\section*{Mode expansion and best fibre overlap of a thin slab tip}

\textbf{Conventions.} A lossless slab of index $n_1$ fills $|x|<d/2$; the cladding has index $n_0<n_1$. All fields are uniform along $y$ and the mode varies as $e^{i\beta z}$. The vacuum wavenumber is $k_0=2\pi/\lambda$. The profile $\psi(x)$ is $E_y$ for TE and $H_y$ for TM. The incoming beam has the profile $\varphi(x)=e^{-x^2/w^2}$ of the same component, so $w$ is the half-width at which the field has fallen to $1/e$. Put
\begin{equation}
r=1\ \text{(TE)},\qquad r=\frac{n_0^2}{n_1^2}\ \text{(TM)}.
\end{equation}

\subsection*{Problem 1: the even mode}
Find the equation for the decay constant $\gamma$ of the lowest even mode, and show that this mode exists for every $d>0$.

\textbf{Solution.} The profile is $\cos\kappa x$ in the core and $\cos(\kappa d/2)\,e^{-\gamma(|x|-d/2)}$ in the cladding, with
\begin{equation}
\kappa^2=k_0^2n_1^2-\beta^2,\qquad \gamma^2=\beta^2-k_0^2n_0^2 .
\end{equation}
Continuous at $|x|=d/2$ are $\psi$ and, for TE, $\psi'$; for TM, $\psi'/n^2$. With
\begin{equation}
U=\frac{\kappa d}{2},\quad W=\frac{\gamma d}{2},\quad V^2=\frac{k_0^2d^2(n_1^2-n_0^2)}{4}
\end{equation}
this gives
\begin{equation}
W=r\,U\tan U,\qquad U^2+W^2=V^2 .
\end{equation}
On $0<U<\min(V,\pi/2)$ the function $rU\tan U$ rises from zero, while $\sqrt{V^2-U^2}$ falls from $V$. At the upper end the first is the larger: it diverges at $\pi/2$, and for $V<\pi/2$ the second vanishes at $U=V$. The curves therefore cross once, for every $V>0$.

\subsection*{Problem 2: the thin slab}
Find $\gamma$ for small $V$, with its first correction.

\textbf{Solution.} Since $U<V$, $U$ is small too, and
\begin{equation}
W=r\left(U^2+\tfrac13U^4+O(U^6)\right).
\end{equation}
To leading order $W=rV^2$, hence $U^2=V^2-r^2V^4+O(V^6)$. Inserting this,
\begin{equation}
W=rV^2\left[1+\left(\tfrac13-r^2\right)V^2+O(V^4)\right].
\end{equation}
The leading term, with $\gamma=2W/d$, is the thin-slab decay constant
\begin{equation}
g=\frac{r\,k_0^2(n_1^2-n_0^2)\,d}{2}.
\end{equation}
For TM it is smaller than for TE by the factor $n_0^2/n_1^2$ at equal $d$. The decay length $1/g$ is proportional to $1/d$: halving the thickness doubles it. This is the mode expansion at a thinned tip.

Let $d\to0$ at fixed $g$, for instance by raising $\lambda$-scaled contrast $k_0^2(n_1^2-n_0^2)$ as $1/d$ at fixed $r$. Then $V^2=gd/(2r)\to0$, the core profile tends to 1, and the mode becomes
\begin{equation}
\psi(x)=e^{-g|x|}.
\end{equation}

\subsection*{Problem 3: overlap with a Gaussian}
Let the overlap be the squared normalised projection
\begin{equation}
\eta=\frac{\left(\int\rho\,\psi\varphi\,dx\right)^2}{\int\rho\,\psi^2dx\,\int\rho\,\varphi^2dx},
\end{equation}
with $\rho=1$ for TE and $\rho=1/n^2$ for TM. Reflection at the facet is not part of $\eta$. Compute it for the two-sided exponential.

\textbf{Solution.} In the limit $d\to0$ at fixed $g$ and fixed indices in $\rho$, the core contributes nothing to the integrals. Outside it $\rho$ is constant and cancels, so both polarisations share one formula. The norms are
\begin{equation}
\int_{-\infty}^{\infty}e^{-2g|x|}dx=\frac1g,\qquad
\int_{-\infty}^{\infty}e^{-2x^2/w^2}dx=w\sqrt{\frac{\pi}{2}} .
\end{equation}
For the projection put $s=gw$ and complete the square:
\begin{equation}
gx+\frac{x^2}{w^2}=\left(\frac xw+\frac s2\right)^2-\frac{s^2}{4}.
\end{equation}
With $\operatorname{erfc}(z)=(2/\sqrt\pi)\int_z^\infty e^{-t^2}dt$,
\begin{equation}
2\int_0^\infty e^{-gx-x^2/w^2}dx=\sqrt\pi\,w\,e^{s^2/4}\operatorname{erfc}\frac s2 .
\end{equation}
Squaring and dividing by the norms,
\begin{equation}
\eta(s)=\sqrt{2\pi}\;s\,e^{s^2/2}\operatorname{erfc}^2\frac s2 .
\end{equation}
The overlap depends on $g$ and $w$ through their product alone.

\subsection*{Problem 4: the best overlap}
Show that $\eta(s)$ has a single maximum, and find it.

\textbf{Solution.} Differentiation gives
\begin{equation}
\frac{\eta'}{\eta}=\frac{1+s^2}{s\operatorname{erfc}(s/2)}\,h(s),\qquad
h(s)=\operatorname{erfc}\frac s2-\frac{2s\,e^{-s^2/4}}{\sqrt\pi(1+s^2)} .
\end{equation}
The prefactor is positive, so $h$ carries the sign of the slope. Its derivative is
\begin{equation}
h'(s)=-\frac{(3-s^2)\,e^{-s^2/4}}{\sqrt\pi(1+s^2)^2}.
\end{equation}
Thus $h$ falls from $h(0)=1$ until $s=\sqrt3$, then rises towards its limit zero. It is negative at $\sqrt3$ and stays negative beyond. Hence $h$ has one zero $s_*$, below $\sqrt3$, and $\eta$ has its maximum there. The numerical root is
\begin{equation}
s_*=(gw)_*=1.309.
\end{equation}
Eliminating $\operatorname{erfc}$ by $h(s_*)=0$,
\begin{equation}
\eta_*=4\sqrt{\frac2\pi}\,\frac{s_*^3}{(1+s_*^2)^2}=0.9721.
\end{equation}
The two-sided exponential therefore overlaps a one-dimensional Gaussian by at most 97.2\,\%, at $gw=1.31$.

\subsection*{Problem 5: thickness tolerance}
The tip thickness misses its optimum by the fraction $\delta$, with $w$, $\lambda$ and the indices fixed. Find the loss of overlap to second order.

\textbf{Solution.} In the thin-slab limit $s\propto d$, so $s=s_*(1+\delta)$. Write
\begin{equation}
(\ln\eta)'=s+\frac1s-L,\qquad L=\frac{2e^{-s^2/4}}{\sqrt\pi\operatorname{erfc}(s/2)},\qquad L'=\frac{L(L-s)}{2}.
\end{equation}
At the maximum $L=s_*+1/s_*$, so $L'=(1+s_*^2)/(2s_*^2)$ and
\begin{equation}
(\ln\eta)''=1-\frac1{s_*^2}-\frac{1+s_*^2}{2s_*^2}=-\frac{3-s_*^2}{2s_*^2}.
\end{equation}
Taylor expansion gives
\begin{equation}
1-\frac{\eta}{\eta_*}=\frac{3-s_*^2}{4}\,\delta^2+O(\delta^3).
\end{equation}
For $\delta=0.1$ the quadratic term is 0.32\,\%; the full $\eta(s)$ gives 0.29\,\%.

\subsection*{Problem 6: a nitride slab in silica}
A thin silicon nitride slab in silica is modelled with the assumed indices $n_1=2.0$ and $n_0=1.45$. The wavelength is 1550 nm and the Gaussian has $w=5000$ nm. Find the best tip thickness for each polarisation, and test the thin-slab result against the full TE mode.

\textbf{Solution.} Setting $gw=s_*$,
\begin{equation}
d_*=\frac{2s_*}{r\,w\,k_0^2(n_1^2-n_0^2)} .
\end{equation}
Both polarisations need the decay length $1/g=w/s_*=3820$ nm. At these thicknesses the numerical roots $\gamma$ of the full mode equation differ from $g$ as follows.

\begin{center}
\begin{tabular}{lccc}
 & $d_*$ (nm) & $V^2$ & $\gamma/g-1$ (\%)\\
\hline
TE & 16.8 & 0.00220 & −0.15\\
TM & 31.9 & 0.00795 & 0.045
\end{tabular}
\end{center}

The TM tip is thicker by $n_1^2/n_0^2=1.90$. The deviations in the last column follow the correction $(\tfrac13-r^2)V^2$ of Problem 2.

For the full TE mode at $d_*$ let $t=x/w$, $a=d_*/(2w)$ and $\Gamma=\gamma w$. The half-line integrals are
\begin{equation}
I=\int_0^a\cos\frac{Ut}{a}\,e^{-t^2}dt+\cos U\int_a^\infty e^{-\Gamma(t-a)-t^2}dt,
\end{equation}
\begin{equation}
N=\int_0^a\cos^2\frac{Ut}{a}\,dt+\frac{\cos^2U}{2\Gamma},
\end{equation}
and by symmetry
\begin{equation}
\eta_{\text{full}}=\frac{(2I)^2}{2N\sqrt{\pi/2}}=\frac{2I^2}{N\sqrt{\pi/2}} .
\end{equation}
Numerical integration gives $\eta_{\text{full}}=97.21$\,\%, against $\eta_*=97.21$\,\% from the thin-slab formula. For this model the tip thicknesses are thus 16.8 nm for TE and 31.9 nm for TM.

The tip thickness $d$ is varied in the thin-slab overlap $\eta$ for both polarisations, with $w=5000$ nm, $\lambda=1550$ nm, $n_1=2.0$ and $n_0=1.45$ held fixed. Both curves reach the same maximum at their marked $d_*$, and fall more steeply towards thinner tips than towards thicker ones. The TM maximum is the broader in $d$, so the same error in nanometres costs less overlap there.

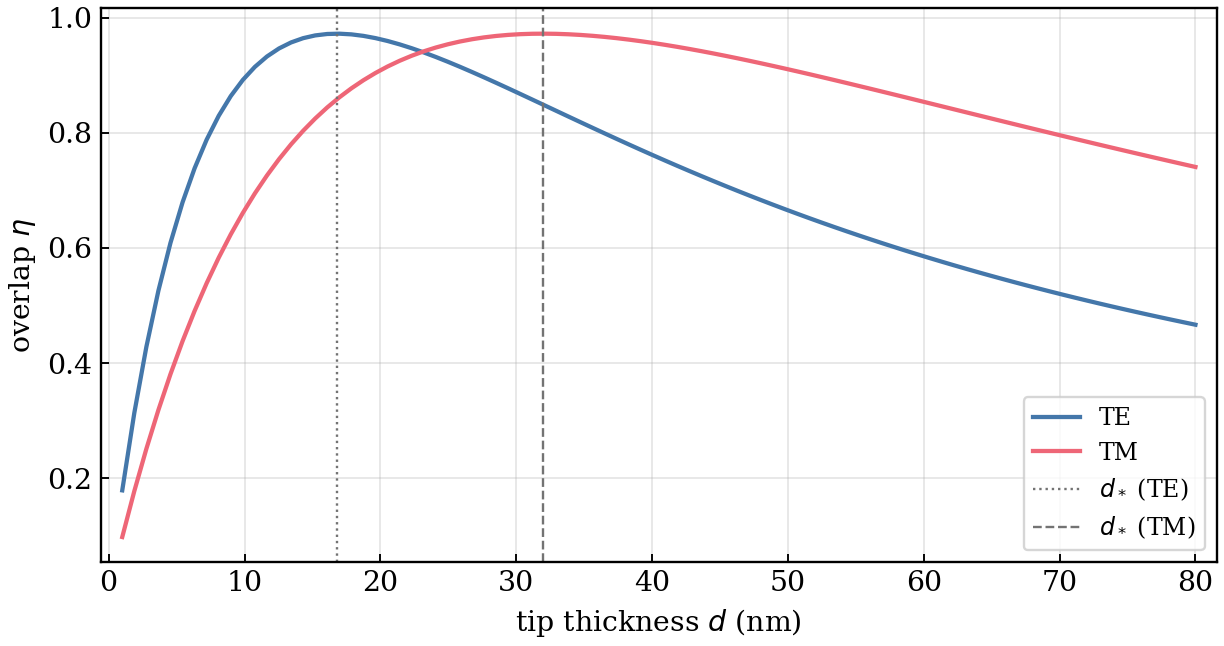

